\appendix
\section{Response of the force between crossed cylinders}

Two rigid, long cylinders of radii $R_1$ and $R_2$ with model oxide surfaces face each other across an electrolyte. Their smallest gap is $D$, and their axes cross at an angle $\theta$ with $0<\theta\le\pi/2$. The energy per area of two parallel flats at gap $h$ is $W(h)$, with $W(\infty)=0$. A positive force $F$ is repulsive.

\subsection*{Force law}

Let $u$ and $v$ be the distances from the two axes as projected on the tangent plane. If all gaps that contribute to $F$ are small against the radii, then
\begin{equation}
h=D+\frac{u^2}{2R_1}+\frac{v^2}{2R_2},\qquad
dS=\frac{du\,dv}{\sin\theta}.
\end{equation}
The next term in the first profile is smaller than $u^2/2R_1$ by the factor $u^2/4R_1^2\le(h-D)/2R_1$, and likewise for the second: the relative error of each profile is of order gap over radius.

The region with gap below $h$ is an ellipse of area
\begin{equation}
S(h)=2\pi R_{\mathrm{eff}}(h-D),\qquad
R_{\mathrm{eff}}=\frac{\sqrt{R_1R_2}}{\sin\theta}.
\end{equation}
If each patch interacts as parallel flats do, the energy is $E=2\pi R_{\mathrm{eff}}\int_D^\infty W(h)\,dh$, and
\begin{equation}
F(D)=-\frac{dE}{dD}=2\pi R_{\mathrm{eff}}W(D).
\end{equation}

\subsection*{Question}

In the reference state $R_1=R_2=1$~cm, $\theta=\pi/2$ and $D=5$~nm. The model interaction is
\begin{equation}
W(h)=W_0e^{-h/\lambda}-\frac{A}{12\pi h^2},
\end{equation}
with assumed values $W_0=0.05$~mJ/m$^2$, $\lambda=5$~nm and $A=0.06$~eV. The force is $F_0=515$~nN. How does it respond if one quantity is changed and the others are held fixed: (a) $R_1$ is halved, (b) $\theta$ is reduced to $\pi/4$, (c) $D$ is halved, (d) $\lambda$ is halved?

\subsection*{Reasoning}

Changes (a) and (b) leave $W(D)$ alone, so the force stays repulsive. A smaller $R_1$ narrows the ellipse and weakens the force. A smaller angle enlarges the ellipse and strengthens it.

Changes (c) and (d) leave $R_{\mathrm{eff}}$ alone and act on the ratio $q$ of attraction to repulsion in $W(D)$. In the reference state $q=0.555$ and $D=\lambda$.
\begin{itemize}
\item[(c)] Attraction grows by the factor 4, repulsion by $e^{1/2}$. Hence $q$ rises to $1.35$, and the force turns attractive.
\item[(d)] Attraction is unchanged, while repulsion falls by the factor $e$. Hence $q$ rises to $1.51$, and the force again turns attractive.
\end{itemize}

\subsection*{Calculation}

Equation (3) gives $F/F_0=1/\sqrt2$ for (a) and $\sqrt2$ for (b). For (c) and (d), equation (4) is evaluated with the changed $D$ or $\lambda$:

\begin{center}
\begin{tabular}{lrr}
Change & $F$ (nN) & $F/F_0$ \\
\hline
(a) $R_1\to R_1/2$ & $364$ & $0.707$ \\
(b) $\theta\to\pi/4$ & $728$ & $1.41$ \\
(c) $D\to D/2$ & $-658$ & $-1.28$ \\
(d) $\lambda\to\lambda/2$ & $-216$ & $-0.419$ \\
\end{tabular}
\end{center}

The signs agree with the reasoning. Since $R_{\mathrm{eff}}>0$, a change of radius or crossing angle rescales the force, whereas a reversal of its sign requires a reversal of the sign of $W(D)$.

The force curves for the reference state and for changes (a) and (b) all cross zero at the same gap, $D=3.07$~nm. The figure shows $F$ against $D$ for these three cases and for change (d), with $W_0=0.05$~mJ/m$^2$, $A=0.06$~eV and all other unchanged quantities held at their reference values. Change (c) follows the reference curve through this zero into attraction, whereas with $\lambda$ halved the force is attractive at every gap shown.

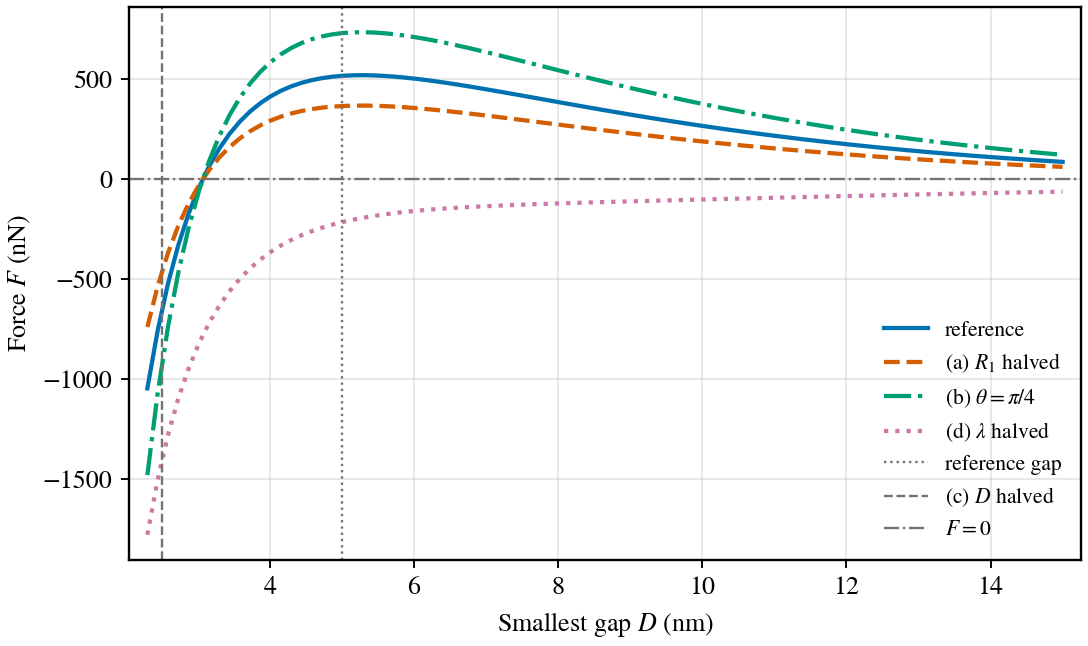

